\section*{Closed dehydrogenation kinetics with hydrogen recapture}

\paragraph{The claim and its symbols.}
Let $N_0$ be the density of gallium vacancies in a GaN channel that each hold one hydrogen atom when the stress begins at $t=0$. Let $N(t)$ be the density of those vacancies that are bare at time $t$, so that $N(0)=0$. The release constant $k$, in s$^{-1}$, is the probability per unit time that a hydrogenated vacancy loses its hydrogen. The recapture coefficient $r$, in cm$^3$\,s$^{-1}$, multiplies the densities of the two partners that recombine. The claim is that the rate equation
\begin{equation}
\frac{dN}{dt}=k\,(N_0-N)-r\,N^2,\qquad N(0)=0,
\label{rate}
\end{equation}
has for $t>0$ the solution
\begin{equation}
N(t)=\frac{2N_0}{1+s\coth(skt/2)},\qquad s=\sqrt{1+\frac{4rN_0}{k}},
\label{result}
\end{equation}
and that $N$ tends to the plateau $N_\infty=2N_0/(1+s)$.

\paragraph{The premises, stated before they are used.}
\begin{enumerate}
\item The reaction is $V_{\mathrm{Ga}}\mathrm{H}\rightleftharpoons V_{\mathrm{Ga}}+\mathrm{H}$, with one hydrogen atom per vacancy.
\item The semi-on stress, meaning a gate bias slightly above threshold together with a large drain bias, is held fixed, and so is the temperature. The constants $k$ and $r$ are positive and do not change with time.
\item The densities are uniform in the volume element considered. No hydrogen enters or leaves it, and the vacancies counted in $N_0$ are its sole hydrogen traps.
\item At $t=0$ there are no bare vacancies and no free hydrogen.
\item Free hydrogen mixes within the element, so the recapture rate per volume is $r$ times the density of bare vacancies times the density of free hydrogen.
\end{enumerate}

\paragraph{Why the loss term is a square.}
Let $H(t)$ be the density of free hydrogen. Each release adds one bare vacancy and one free hydrogen atom, and each recapture removes one of each. Hence
\begin{equation}
\frac{dH}{dt}=\frac{dN}{dt},\qquad H(0)=N(0)=0\quad\Longrightarrow\quad H(t)=N(t).
\label{balance}
\end{equation}
The density of vacancies that can still release hydrogen is $N_0-N$. Release therefore contributes $k(N_0-N)$, and recapture contributes $-rNH=-rN^2$. This is equation \eqref{rate}. The square expresses the hydrogen balance; it does not mean that two vacancies meet.

\paragraph{Why ``retained locally'' is not enough by itself.}
Suppose instead that each hydrogen atom stayed beside its own parent vacancy and returned to it with a constant probability $\kappa$ per unit time. The hydrogen would again be retained, but the loss would be $-\kappa N$, and
\begin{equation}
N(t)=\frac{kN_0}{k+\kappa}\left[1-e^{-(k+\kappa)t}\right].
\label{geminate}
\end{equation}
Here the plateau fraction $k/(k+\kappa)$ does not depend on $N_0$. The mixing premise is what turns the linear loss into a quadratic one and makes the plateau fraction depend on $N_0$.

\paragraph{Where $s$ comes from.}
The right side of \eqref{rate} vanishes when $rN^2+kN-kN_0=0$. The quadratic formula gives
\begin{equation}
N=\frac{-k\pm\sqrt{k^2+4rkN_0}}{2r}=\frac{k(-1\pm s)}{2r}.
\end{equation}
Since $s>1$, one root is positive and the other negative. Write them as $A$ and $-B$, with
\begin{equation}
A=\frac{k(s-1)}{2r},\qquad B=\frac{k(s+1)}{2r}.
\label{AB}
\end{equation}
Three combinations are needed below:
\begin{equation}
A+B=\frac{ks}{r},\qquad B-A=\frac{k}{r},\qquad AB=\frac{k^2(s^2-1)}{4r^2}=\frac{kN_0}{r}.
\label{combos}
\end{equation}
The last one uses $s^2-1=4rN_0/k$. With them the rate equation factorises:
\begin{equation}
\frac{dN}{dt}=r\,(A-N)(B+N).
\label{factor}
\end{equation}
Expanding the product gives $rAB-r(B-A)N-rN^2=kN_0-kN-rN^2$, as required.

\paragraph{Why the positive root looks different in the claim.}
Multiply the numerator and denominator of $A$ by $s+1$:
\begin{equation}
A=\frac{k(s^2-1)}{2r(s+1)}=\frac{k}{2r(s+1)}\,\frac{4rN_0}{k}=\frac{2N_0}{1+s}.
\label{plateau}
\end{equation}
This form remains finite as $r\to0$, where \eqref{AB} reads $0/0$. It also shows that $A<N_0$, because $s>1$.

\paragraph{Why one may divide by the right side.}
Separation of variables divides by $(A-N)(B+N)$, so this product must not vanish along the solution. The right side of \eqref{rate} is a polynomial in $N$, so two different solutions cannot pass through the same value at the same time. The constant $N=A$ is a solution, and the solution sought starts at $0<A$. It therefore stays below $A$ at every finite time. By \eqref{factor} its slope is positive for $0\le N<A$, so it rises from zero and remains non-negative. Both factors are then positive, and the logarithms below need no absolute values.

\paragraph{The integration in full.}
Partial fractions give
\begin{equation}
\frac{1}{(A-N)(B+N)}=\frac{1}{A+B}\left[\frac{1}{A-N}+\frac{1}{B+N}\right].
\end{equation}
Integrate \eqref{factor} from $N=0$ at time zero to $N$ at time $t$:
\begin{equation}
\frac{1}{A+B}\left[\ln\frac{A}{A-N}+\ln\frac{B+N}{B}\right]=rt.
\end{equation}
Multiplication by $A+B=ks/r$ yields
\begin{equation}
\ln\frac{A\,(B+N)}{B\,(A-N)}=skt.
\label{log}
\end{equation}
The lower limit has already fixed the integration constant: at $N=0$ the logarithm is zero.

\paragraph{Solving for $N$.}
Put $E=e^{-skt}$. Equation \eqref{log} becomes $B(A-N)=A(B+N)E$. Collecting the terms in $N$ gives
\begin{equation}
N=\frac{AB(1-E)}{B+AE}.
\end{equation}
Insert $AB=kN_0/r$ and the definitions \eqref{AB}; the common factor $k/r$ cancels:
\begin{equation}
N=\frac{2N_0\,(1-E)}{(s+1)+(s-1)E}.
\label{expform}
\end{equation}

\paragraph{How the hyperbolic cotangent appears.}
Regroup the denominator of \eqref{expform} as $(1-E)+s(1+E)$ and divide above and below by $1-E$, which is positive for $t>0$:
\begin{equation}
N=\frac{2N_0}{1+s\,\dfrac{1+E}{1-E}},\qquad
\frac{1+e^{-skt}}{1-e^{-skt}}
=\frac{e^{skt/2}+e^{-skt/2}}{e^{skt/2}-e^{-skt/2}}
=\coth\frac{skt}{2}.
\end{equation}
This is \eqref{result}. The factor one half in the argument comes from multiplying above and below by $e^{skt/2}$.

\paragraph{The two ends of the time axis.}
As $t\to0^+$ the cotangent diverges, so $N\to0$; equation \eqref{expform} gives $N(0)=0$ without a limit. As $t\to\infty$ the cotangent tends to 1, so $N\to2N_0/(1+s)=A$. Thus $N_\infty=A$.

\paragraph{What the plateau balances.}
Setting $dN/dt=0$ in \eqref{rate} gives
\begin{equation}
\frac{N_\infty^2}{N_0-N_\infty}=\frac{k}{r}.
\label{massaction}
\end{equation}
The plateau is a balance of two continuing reactions, not an exhaustion of hydrogenated vacancies. At fixed $N_0$ it depends on the ratio $k/r$; multiplying both constants by one factor changes the time scale and leaves the plateau unchanged.

\paragraph{Two limits of the plateau.}
For $r\to0$, $s\to1$ and \eqref{expform} becomes $N_0(1-e^{-kt})$, with plateau $N_0$. For $rN_0/k\to\infty$, equation \eqref{plateau} gives
\begin{equation}
\frac{N_\infty}{\sqrt{kN_0/r}}=\frac{2\sqrt{rN_0/k}}{1+\sqrt{1+4rN_0/k}}\longrightarrow1.
\end{equation}
In this second limit, four times as many hydrogenated vacancies give twice the plateau density.

\paragraph{Why the start of the curve hides recapture.}
Let $N_{\mathrm{open}}=N_0(1-e^{-kt})$ be the solution without recapture, and let $D=N_{\mathrm{open}}-N$. Subtracting the two rate equations gives $dD/dt=-kD+rN^2$ with $D(0)=0$. The integrating factor $e^{kt}$ then leads to
\begin{equation}
D(t)=r\int_0^t e^{-k(t-t')}N(t')^2\,dt'.
\label{deficit}
\end{equation}
The integrand is positive for $t'>0$, so recapture lowers $N$ at every $t>0$. To lowest order $N(t')=kN_0t'$, and the deficit begins as $rk^2N_0^2t^3/3$. Hence
\begin{equation}
N=N_0\left[kt-\frac{(kt)^2}{2}+\left(1-\frac{2rN_0}{k}\right)\frac{(kt)^3}{6}+\dots\right].
\end{equation}
The initial slope $kN_0$ and the initial curvature $-k^2N_0$ contain no $r$.

\paragraph{Why stronger recapture shortens the half-time at fixed $k$ and $N_0$.}
Near the plateau write $N=N_\infty-\delta$. Linearising \eqref{rate} gives
\begin{equation}
\frac{d\delta}{dt}=-(k+2rN_\infty)\,\delta=-sk\,\delta,
\end{equation}
where $2rN_\infty=k(s-1)$ follows from \eqref{AB}. The final approach has the rate $sk$, which exceeds $k$. The time to half the plateau follows from \eqref{log} with $N=A/2$. The argument of the logarithm is then $2+A/B=(3s+1)/(s+1)$, so
\begin{equation}
t_{1/2}=\frac{1}{sk}\ln\frac{3s+1}{s+1}.
\label{half}
\end{equation}
For $s=1$ this is $(\ln2)/k$. To see that it falls as $s$ grows at fixed $k$, differentiate: the sign of $dt_{1/2}/ds$ is that of
\begin{equation}
\frac{2s}{(3s+1)(s+1)}-\ln\frac{3s+1}{s+1}.
\end{equation}
The first term is below $2s/(4s)=1/2$, because its denominator is $3s^2+4s+1$. The logarithm is at least $\ln2$ for $s\ge1$, and $\ln2>1/2$ because $e<4$. The difference is negative. A half-time shorter than $(\ln2)/k$ is therefore no sign of faster release.

\paragraph{Recovering the three constants from one curve.}
Suppose a curve $N(t)$ obeys the model, and its initial slope $v=kN_0$, plateau $N_\infty$ and final rate $\lambda=sk$ are known. Form the dimensionless number
\begin{equation}
g=\frac{\lambda N_\infty}{v}=\frac{2s}{1+s},\qquad\text{so}\qquad s=\frac{g}{2-g}.
\label{invert}
\end{equation}
Then $k=\lambda/s$, $N_0=v/k$ and $r=k(s^2-1)/(4N_0)$. Since $s>1$, the number $g$ lies between 1 and 2. A value outside this interval contradicts at least one premise.

\paragraph{What changes if free hydrogen is present at the start.}
Replace the premise of no free hydrogen by $H(0)=H_0$ and keep the others. The balance gives $H=H_0+N$, and the loss becomes $-rN(N+H_0)$. Define
\begin{equation}
k'=k+rH_0,\qquad N_0'=\frac{kN_0}{k+rH_0}.
\end{equation}
Since $k'N_0'=kN_0$, the new rate equation reads
\begin{equation}
\frac{dN}{dt}=kN_0-(k+rH_0)N-rN^2=k'(N_0'-N)-rN^2.
\end{equation}
It has the form of \eqref{rate}. The solution is \eqref{result} with $k$ and $N_0$ replaced by $k'$ and $N_0'$, also inside $s$.

\paragraph{Numerical illustration: a model GaN channel under semi-on stress.}
Take an assumed density of hydrogenated gallium vacancies $N_0$ of 2 × 10¹⁶ cm$^{-3}$, an assumed release constant $k$ of 5 × 10⁻⁵ s$^{-1}$ and an assumed recapture coefficient $r$ of 10⁻²⁰ cm$^3$\,s$^{-1}$. The results belong to this model channel.

The ratio $rN_0/k$ is 4, so $s$ is 4.12. The plateau $2N_0/(1+s)$ is 7.81 × 10¹⁵ cm$^{-3}$, which is 39.0 percent of $N_0$. Equation \eqref{half} gives a half-time of 4650 s, against 1.39 × 10⁴ s for release without recapture. Equation \eqref{result} gives the following densities of bare vacancies.

\begin{center}
\begin{tabular}{lll}
stress time (s) & $N$ (cm$^{-3}$) & $N_{\mathrm{open}}$ (cm$^{-3}$)\\
\hline
1000 & 9.72 × 10¹⁴ & 9.75 × 10¹⁴\\
5000 & 4.13 × 10¹⁵ & 4.42 × 10¹⁵\\
20000 & 7.61 × 10¹⁵ & 1.26 × 10¹⁶
\end{tabular}
\end{center}

At the last time $N$ has reached 97.4 percent of its plateau. The recapture rate $rN^2$ is then 93.4 percent of the release rate $k(N_0-N)$. The curve is flattening because the two reactions nearly cancel, while 62.0 percent of the vacancies still hold hydrogen.

How does recapture change the rise of the bare-vacancy density during the stress? The plot compares $N(t)$ with $N_{\mathrm{open}}(t)$ for $N_0$ = 2 × 10¹⁶ cm$^{-3}$ and $k$ = 5 × 10⁻⁵ s$^{-1}$, with $r$ = 10⁻²⁰ cm$^3$\,s$^{-1}$ for the curve with recapture. The two curves start with the same slope and then separate: $N$ levels off at $N_\infty$, while $N_{\mathrm{open}}$ continues towards $N_0$.

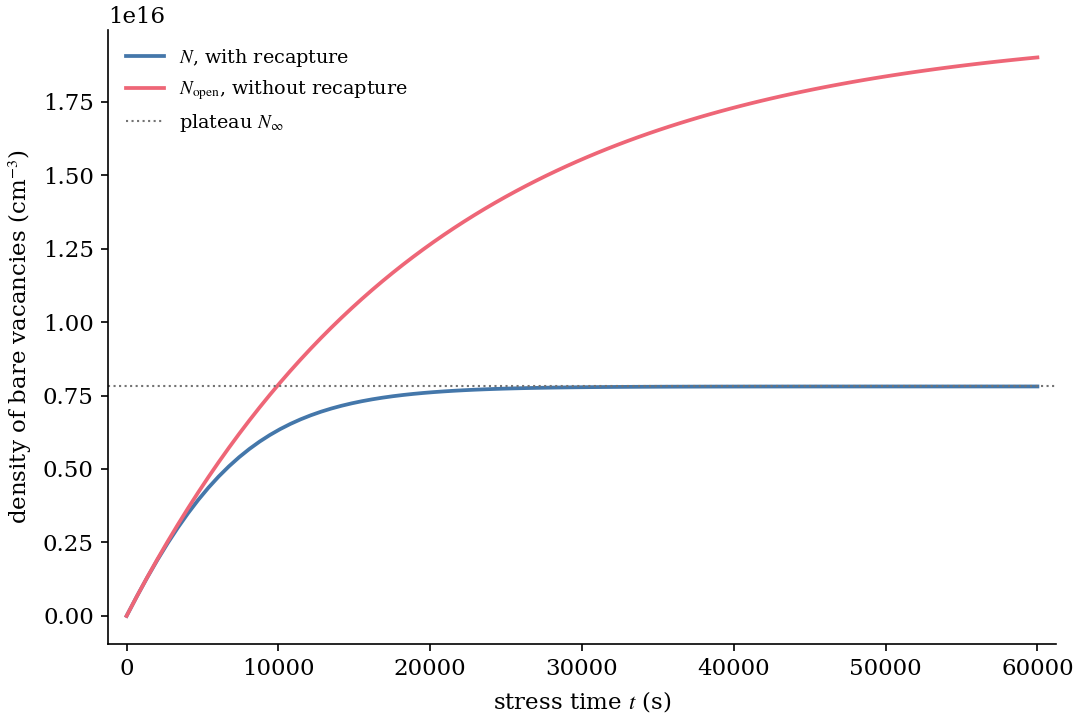

